# Coherent iso-dense bias of equal-width spaces

Two openings of the same mask width $w$, one standing alone and one belonging to a grating of equal lines and spaces, are imaged by the same lens and exposed with the same dose. Their printed widths are $W_{\rm i}$ (isolated) and $W_{\rm d}$ (dense). The **iso-dense bias** is defined here as

$$B=W_{\rm i}-W_{\rm d},$$

so a positive bias means that the isolated space prints wider. We calculate $B$ at the dose that prints the grating at size, that is, with $W_{\rm d}=w$. At each prompt marked **Predict**, work out an answer before reading on.

## 1. Premises

**Illumination.** The light is a scalar, monochromatic plane wave of vacuum wavelength $\lambda$ at normal incidence on the mask. Imaging is therefore coherent: amplitudes are added first and squared afterwards.

**Mask.** The mask is thin and binary. Its amplitude transmission $t(x)$ is 1 in a space and 0 elsewhere, and it does not vary along the length of the spaces. All lengths are stated at wafer scale. The origin $x=0$ lies at the centre of a space, whose mask edges are then at $x=\pm w/2$.

**Lens.** A component $e^{iqx}$ of the transmission reaches the wafer as a plane wave at an angle $\theta$ to the axis, with $n\sin\theta=q\lambda/2\pi$, where $n$ is the refractive index of the image space. The lens is in focus and free of aberrations. It passes a component with unchanged amplitude and phase if $n|\sin\theta|\le\mathrm{NA}$, where NA is the numerical aperture, and blocks it otherwise. The cutoff wavenumber $k$ and the dimensionless width $u$ are

$$k=\frac{2\pi\,\mathrm{NA}}{\lambda},\qquad u=kw. \tag{1}$$

With the Fourier transform $T(q)=\int_{-\infty}^{\infty}t(x)e^{-iqx}\,dx$, the image amplitude and intensity are

$$E(x)=\frac{1}{2\pi}\int_{-k}^{k}T(q)\,e^{iqx}\,dq,\qquad I(x)=|E(x)|^2. \tag{2}$$

A fully clear mask has the single component $q=0$ and gives $I=1$. Intensities are thus measured in units of the clear-field intensity.

**Resist.** The resist is a positive-tone threshold detector. If a clear field receives the dose $H$, the point $x$ receives $H\,I(x)$, and the resist is removed where this exceeds a fixed value $H_0$. A space therefore prints where $I(x)>I_{\rm t}$, with the threshold $I_{\rm t}=H_0/H$.

## 2. The image of the grating

The grating has spaces of width $w$ and pitch $2w$. Its transmission is a Fourier series, $t(x)=\sum_m c_m e^{im\pi x/w}$, and the order $m$ has the wavenumber $m\pi/w$.

> **Predict.** Which orders have zero amplitude when lines and spaces are equally wide? For which values of $u$ do three beams form the image?

Integration over one period gives $c_0=1/2$ and, for $m\ne0$,

$$c_m=\frac{1}{2w}\int_{-w/2}^{w/2}e^{-im\pi x/w}\,dx=\frac{\sin(m\pi/2)}{m\pi}. \tag{3}$$

Hence $c_{\pm1}=1/\pi$, and the even orders other than $m=0$ vanish. The first orders pass the lens if $\pi/w<k$. The second orders carry no light, so it makes no difference whether they fall inside the aperture. The third orders are blocked if $3\pi/w>k$. Three beams therefore form the image in the range

$$\pi<u<3\pi,\qquad\text{that is,}\qquad \frac12\,\frac{\lambda}{\mathrm{NA}}<w<\frac32\,\frac{\lambda}{\mathrm{NA}}. \tag{4}$$

We take this range as a further premise. Adding the orders $m=0$ and $m=\pm1$ gives the dense amplitude

$$E_{\rm d}(x)=\frac12+\frac{2}{\pi}\cos\frac{\pi x}{w}. \tag{5}$$

> **Predict.** Which intensity threshold puts the printed edge at $x=w/2$? Is it $1/2$?

The cosine vanishes at $x=w/2$. The *amplitude* there is $1/2$, so the intensity is $1/4$, and the required threshold is

$$I_{\rm t}=\frac14 .$$

We still have to check the rest of the period, because a negative amplitude below $-1/2$ would also clear the resist. Between the centre of the space, $x=0$, and the centre of the line, $x=w$, the amplitude falls monotonically from $1/2+2/\pi$ to $1/2-2/\pi$. Since $2/\pi<1$, the lowest value lies above $-1/2$. Within one period the resist thus clears on the interval $|x|<w/2$ and nowhere else, and $W_{\rm d}=w$ throughout the range (4).

The edge amplitude $1/2$ also follows from a symmetry. Shifting the grating by $w$ exchanges lines and spaces, so $t(x)+t(x-w)=1$. The imaging rule (2) is linear, commutes with shifts and maps the constant 1 to itself, which gives $E_{\rm d}(x)+E_{\rm d}(x-w)=1$. Set $x=w/2$ and use the fact that $E_{\rm d}$ is even: the result is $2E_{\rm d}(w/2)=1$.

## 3. The image of the isolated space

The isolated space has $t=1$ for $|x|<w/2$ and $t=0$ elsewhere. No shift turns this pattern into its complement, so the symmetry argument does not apply and the edge amplitude has to be calculated.

> **Predict.** The spectrum is now continuous. Which function results when it is integrated up to the cutoff?

The transform of the opening is

$$T(q)=\int_{-w/2}^{w/2}e^{-iqx}\,dx=\frac{2\sin(qw/2)}{q}.$$

It is even in $q$, so the sine part of $e^{iqx}$ drops out of (2) and the cosine part gives twice the integral over positive $q$:

$$E_{\rm i}(x)=\frac{2}{\pi}\int_0^k\frac{\sin(qw/2)\cos(qx)}{q}\,dq .$$

Now use the identity

$$2\sin\frac{qw}{2}\cos qx=\sin\!\left[q\left(x+\frac w2\right)\right]-\sin\!\left[q\left(x-\frac w2\right)\right].$$

Each of the two terms leads to the sine integral,

$$\operatorname{Si}(z)=\int_0^z\operatorname{sinc}\tau\,d\tau,\qquad \operatorname{sinc}\tau=\frac{\sin\tau}{\tau}=\int_0^1\cos(\tau p)\,dp,$$

where $\operatorname{sinc}0=1$. The substitution $\tau=qa$ shows that $\int_0^k\sin(qa)\,dq/q=\operatorname{Si}(ka)$, and therefore

$$E_{\rm i}(x)=\frac1\pi\left\{\operatorname{Si}\!\left[k\left(x+\frac w2\right)\right]-\operatorname{Si}\!\left[k\left(x-\frac w2\right)\right]\right\}. \tag{6}$$

The function Si is odd, so $E_{\rm i}$ is even and it suffices to study $x\ge0$.

> **Predict.** Evaluate (6) at the mask edge. Given the Dirichlet integral $\operatorname{Si}(\infty)=\pi/2$, what does the result become for a very wide space?

At $x=w/2$ the second sine integral vanishes, leaving

$$E_{\rm i}(w/2)=\frac{\operatorname{Si}(u)}{\pi}=\frac12+\frac{A}{\pi},\qquad A=\operatorname{Si}(u)-\frac{\pi}{2}. \tag{7}$$

If the opposite edge is moved infinitely far away, $A$ tends to zero and the edge amplitude tends to $1/2$, the value found for the grating. The term $A/\pi$ is thus the contribution of the opposite edge at the distance $w$. When it differs from zero, the intensity at the mask edge differs from $1/4$ and the printed edge has to lie somewhere else.

## 4. The isolated space prints as a single opening

Measure position from the mask edge by $s=k(x-w/2)$, counted positive outwards. The half-line $x\ge0$ becomes $s\ge-u/2$, and (6) becomes

$$\pi E_{\rm i}=G(s),\qquad G(s)=\operatorname{Si}(u+s)-\operatorname{Si}(s). \tag{8}$$

At the threshold $1/4$ the resist clears where $|G|>\pi/2$. A printed width is defined once we know that this set is a single interval.

> **Predict.** The sine integral oscillates. Can these oscillations leave resist inside the space, or open a side lobe outside it?

To decide, we need bounds on Si. Its derivative is $\operatorname{sinc}\tau$, so for positive argument its extrema lie at multiples of $\pi$. The lobe of sinc between $j\pi$ and $(j+1)\pi$ has the sign $(-1)^j$ and the area $\int_0^\pi\sin\tau\,d\tau/(\tau+j\pi)$, which decreases with $j$. The maxima $\operatorname{Si}(\pi),\operatorname{Si}(3\pi),\dots$ therefore decrease towards $\pi/2$, and the minima $\operatorname{Si}(2\pi),\operatorname{Si}(4\pi),\dots$ increase towards $\pi/2$. Four values are needed:

| $z$ | $1/2$ | $\pi/2$ | $\pi$ | $2\pi$ |
|---|---|---|---|---|
| $\operatorname{Si}(z)$ | 0.493 | 1.371 | 1.852 | 1.418 |

The first two values lie below $\operatorname{Si}(2\pi)$. Together with the ordering of the extrema, this gives three statements:

- For $z\ge1/2$, $\operatorname{Si}(1/2)\le\operatorname{Si}(z)\le\operatorname{Si}(\pi)$.
- For $z\ge\pi/2$, $\operatorname{Si}(z)\ge\operatorname{Si}(\pi/2)$.
- For $z\ge\pi$, $\operatorname{Si}(2\pi)\le\operatorname{Si}(z)\le\operatorname{Si}(\pi)$.

Now divide the half-line into three zones, using $u>\pi$ from (4).

**Inner zone, $-u/2\le s\le-1/2$.** Here $G=\operatorname{Si}(u+s)+\operatorname{Si}(|s|)$, with $u+s>\pi/2$ and $|s|\ge1/2$. Hence $G$ is at least $\operatorname{Si}(\pi/2)+\operatorname{Si}(1/2)$, which equals 1.864 and exceeds $\operatorname{Si}(\pi)$.

**Outer zone, $s\ge1/2$.** Here $u+s>\pi$. Hence $G$ lies between $\operatorname{Si}(2\pi)-\operatorname{Si}(\pi)$ and $\operatorname{Si}(\pi)-\operatorname{Si}(1/2)$, that is, between -0.434 and 1.359. Both limits are smaller in magnitude than $\operatorname{Si}(2\pi)$.

**Edge zone, $|s|\le1/2$.** Differentiating (8) gives

$$G'(s)=\operatorname{sinc}(u+s)-\operatorname{sinc}s .$$

The first term is at most $1/(\pi-1/2)$, because $u+s>\pi-1/2$. The integral form of sinc shows that it is even and decreases on $[0,\pi]$, so $\operatorname{sinc}s\ge\operatorname{sinc}(1/2)=2\sin(1/2)$. Thus $G'$ is at most $1/(\pi-1/2)-2\sin(1/2)$, which equals -0.580. The function $G$ decreases strictly across this zone.

Take any level $L$ with $\operatorname{Si}(2\pi)\le L\le\operatorname{Si}(\pi)$. Then $G>L$ in the inner zone, $|G|<L$ in the outer zone, and $G$ passes through $L$ once in the edge zone. The level $L=\pi/2$ is one of these. The isolated space therefore prints as a single opening, with no resist left inside and no side lobe outside.

Call the crossing point $s_*$. Each of the two edges moves outwards by $s_*/k$, so $W_{\rm i}=w+2s_*/k$. Since $W_{\rm d}=w$, the bias is fixed by

$$\operatorname{Si}(u+s_*)-\operatorname{Si}(s_*)=\frac\pi2,\qquad |s_*|<\frac12,\qquad B=\frac{2s_*}{k}. \tag{9}$$

## 5. The bias to first order in the edge shift

> **Predict.** Replace $G$ by its tangent at the mask edge. Both sine integrals in (8) contribute to the slope. What is that slope, and which way does the edge move if $A>0$?

From (7), $G(0)=\pi/2+A$. From the derivative found above,

$$G'(0)=-D,\qquad D=1-\frac{\sin u}{u}. \tag{10}$$

The term 1 comes from the edge under study, and the term $\sin u/u$ comes from the opposite edge. In the range (4) we have $D>1-1/\pi>1/2$, so the tangent slopes downwards and division by $D$ is allowed.

To first order in $s$, the edge condition (9) reads

$$\frac\pi2+A-Ds=\frac\pi2 ,$$

with the solution $s_1=A/D$. An excess of amplitude at the mask edge, $A>0$, moves the printed edge outwards until the falling amplitude has reached $1/2$.

Dividing by $k$ converts $s_1$ to a length, and multiplying by 2 counts both edges. With $kD=k-\sin(kw)/w$, the first-order bias $B_1=2s_1/k$ is

$$\boxed{\,B_1=\frac{2\left[\operatorname{Si}(kw)-\pi/2\right]}{k-\sin(kw)/w}\,},\qquad k=\frac{2\pi\,\mathrm{NA}}{\lambda}. \tag{11}$$

This result rests on the premises of Section 1, the three-beam range (4), the threshold $1/4$ and the linearisation of the amplitude about the mask edge.

## 6. A bound on the linearisation error

> **Predict.** With which power of $B_1$ does a bound on $|B-B_1|$ scale? Which derivative of $G$ controls it?

The error is controlled by the second derivative. Differentiating the integral form of sinc gives

$$\left|\frac{d}{d\tau}\operatorname{sinc}\tau\right|=\left|\int_0^1p\sin(\tau p)\,dp\right|\le\int_0^1p\,dp=\frac12 .$$

Since $G''$ is the difference of two such derivatives, $|G''|\le1$. Taylor's theorem with the Lagrange remainder then turns (9) into $0=A-Ds_*+\rho$, with $|\rho|\le s_*^2/2$. Division by $D$ gives

$$|s_*-s_1|\le\frac{s_*^2}{2D}. \tag{12}$$

The right-hand side still contains the unknown root. To remove it, use $|s_*|<1/2$ from (9) for one of the two factors of $s_*$:

$$|s_*|\le|s_1|+\frac{|s_*|}{4D}.$$

Because $4D>1$, this rearranges to $|s_*|\le4D|s_1|/(4D-1)$. Inserting that in (12) yields $|s_*-s_1|\le8Ds_1^2/(4D-1)^2$. Finally multiply by $2/k$ and put $s_1=kB_1/2$:

$$|B-B_1|\le\frac{4D\,k\,B_1^2}{(4D-1)^2}. \tag{13}$$

The bound is quadratic in $B_1$, and it can be evaluated without solving (9).

## 7. The sign of the bias

> **Predict.** Does the isolated space print wider throughout the three-beam range? Look at the numerator of (11).

The function $G$ decreases strictly in the edge zone and has the value $\pi/2+A$ at $s=0$. It therefore reaches $\pi/2$ at positive $s$ if $A>0$, at negative $s$ if $A<0$, and at $s=0$ if $A=0$. The bias $B$ has the sign of $A$, and so does $B_1$, since $D>0$.

Between $u=\pi$ and $u=2\pi$, $\operatorname{Si}(u)$ falls monotonically from a maximum above $\pi/2$ to a minimum below it. Between $2\pi$ and $3\pi$ it rises monotonically to another maximum above $\pi/2$. Hence $A$ has two zeros in the range (4). Solving $\operatorname{Si}(u)=\pi/2$ numerically places them at $u_a$ = 4.894 and $u_b$ = 7.973. With $w\,\mathrm{NA}/\lambda=u/2\pi$, the range divides as follows.

| Range of $u$ | Range of $w\,\mathrm{NA}/\lambda$ | The isolated space prints |
|---|---|---|
| $\pi<u<u_a$ | $1/2$ to 0.779 | wider than the dense space |
| $u_a<u<u_b$ | 0.779 to 1.269 | narrower than the dense space |
| $u_b<u<3\pi$ | 1.269 to $3/2$ | wider than the dense space |

Equation (11) is thus a signed bias. Its zeros coincide with those of the bias obtained from (9).

## 8. Sizing the isolated space instead

> **Predict.** Change the dose until the isolated space prints at size. Does the bias disappear?

By (7), the isolated edge lies at $x=w/2$ if the threshold is $I_{\rm t}'=[\operatorname{Si}(u)/\pi]^2$. The corresponding level $L=\operatorname{Si}(u)$ is among those covered in Section 4, so the space again prints as a single opening, now of width $w$. Since dose and threshold are inversely proportional, the new dose $H'$ and the dose $H$ that sizes the grating are related by

$$\frac{H'}{H}=\frac{1/4}{I_{\rm t}'}=\left[\frac{\pi}{2\operatorname{Si}(u)}\right]^2. \tag{14}$$

The grating edge now lies where (5) equals $1/2+A/\pi$, which requires $\cos(\pi x/w)=A/2$. The centre of the line remains below threshold, because $2/\pi-1/2<\operatorname{Si}(2\pi)/\pi$. Using $\arccos z=\pi/2-\arcsin z$, the dense width becomes

$$W_{\rm d}'=\frac{2w}{\pi}\arccos\frac A2=w-\frac{2w}{\pi}\arcsin\frac A2. \tag{15}$$

The bias at this dose is $(2w/\pi)\arcsin(A/2)$, which again has the sign of $A$. Unless $A=0$, no dose prints both spaces at size.

## 9. Numerical illustration

Take g-line exposure with the given values $\lambda$ = 436 nm and NA = 0.28, and spaces of mask width $w$ = 1000 nm. Equation (1) gives $1/k$ = 247.8 nm and $u$ = 4.035, or $w\,\mathrm{NA}/\lambda$ = 0.642.

> **Predict.** Is the grating imaged by three beams? Which of the two spaces prints wider?

The value of $u$ lies between $\pi$ and $u_a$. The grating is imaged by three beams and prints at 1000 nm at the threshold $1/4$, and by Section 7 the isolated space prints wider. The quantities entering (11) are:

| Quantity | Value |
|---|---|
| $\operatorname{Si}(u)$ | 1.7515 |
| $A=\operatorname{Si}(u)-\pi/2$ | 0.1807 |
| $D=1-\sin u/u$ | 1.1931 |
| $s_1=A/D$ | 0.1515 |
| Shift of each edge, $s_1/k$ | 37.5 nm |

The first-order bias is therefore $B_1$ = 75.1 nm, and (13) guarantees that it differs from $B$ by no more than 7.6 nm. Solving (9) numerically gives $s_*$ = 0.1507 and $B$ = 74.7 nm. The first-order value is too large by 0.37 nm, which is less than one percent of the bias.

How does the bias change with the mask width, and does the first-order value stay this close? The plot shows $B$ and $B_1$ across the three-beam range (4), at $\lambda$ = 436 nm, NA = 0.28 and the threshold $1/4$: the two curves lie close together throughout and share their zeros at $w$ = 1213 nm and 1976 nm. The isolated space prints narrower than the dense space between these widths and wider on either side, as in our example at $w$ = 1000 nm.

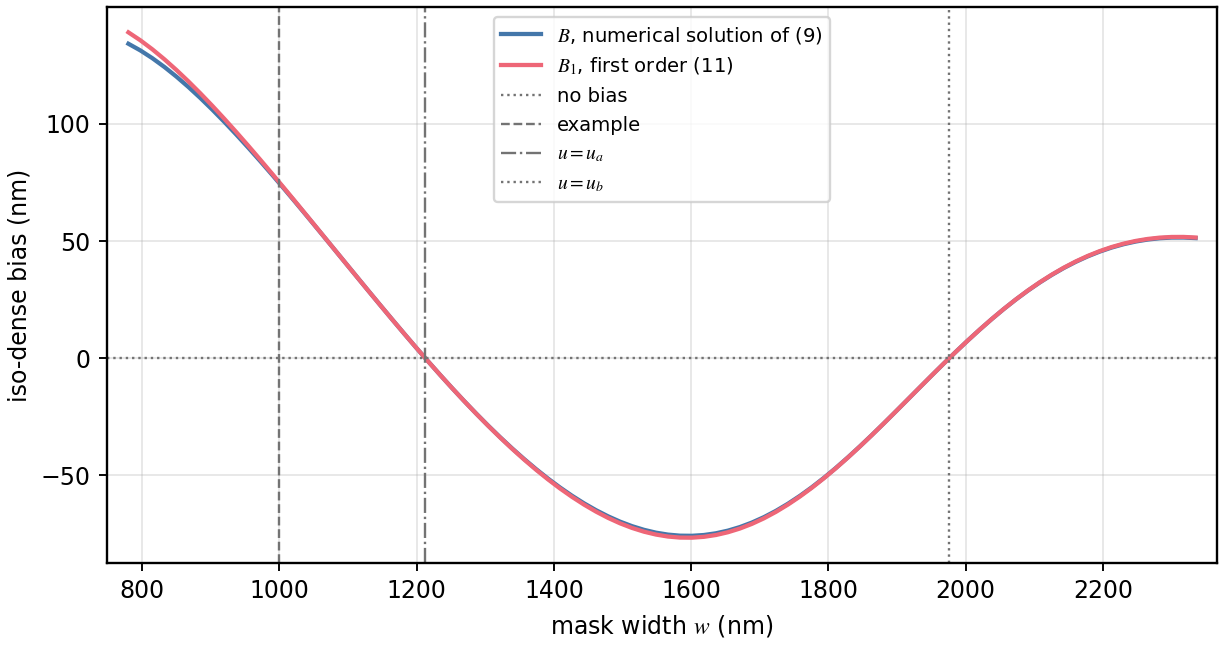

The intensity at the mask edge of the isolated space is 0.311. By (14), multiplying the dose by 0.804 would bring that space to size, but by (15) the dense spaces would then shrink to 942.4 nm. At the dose that prints the dense spaces at 1000 nm, the isolated space of this model prints at 1074.7 nm, wider by 7.5 percent.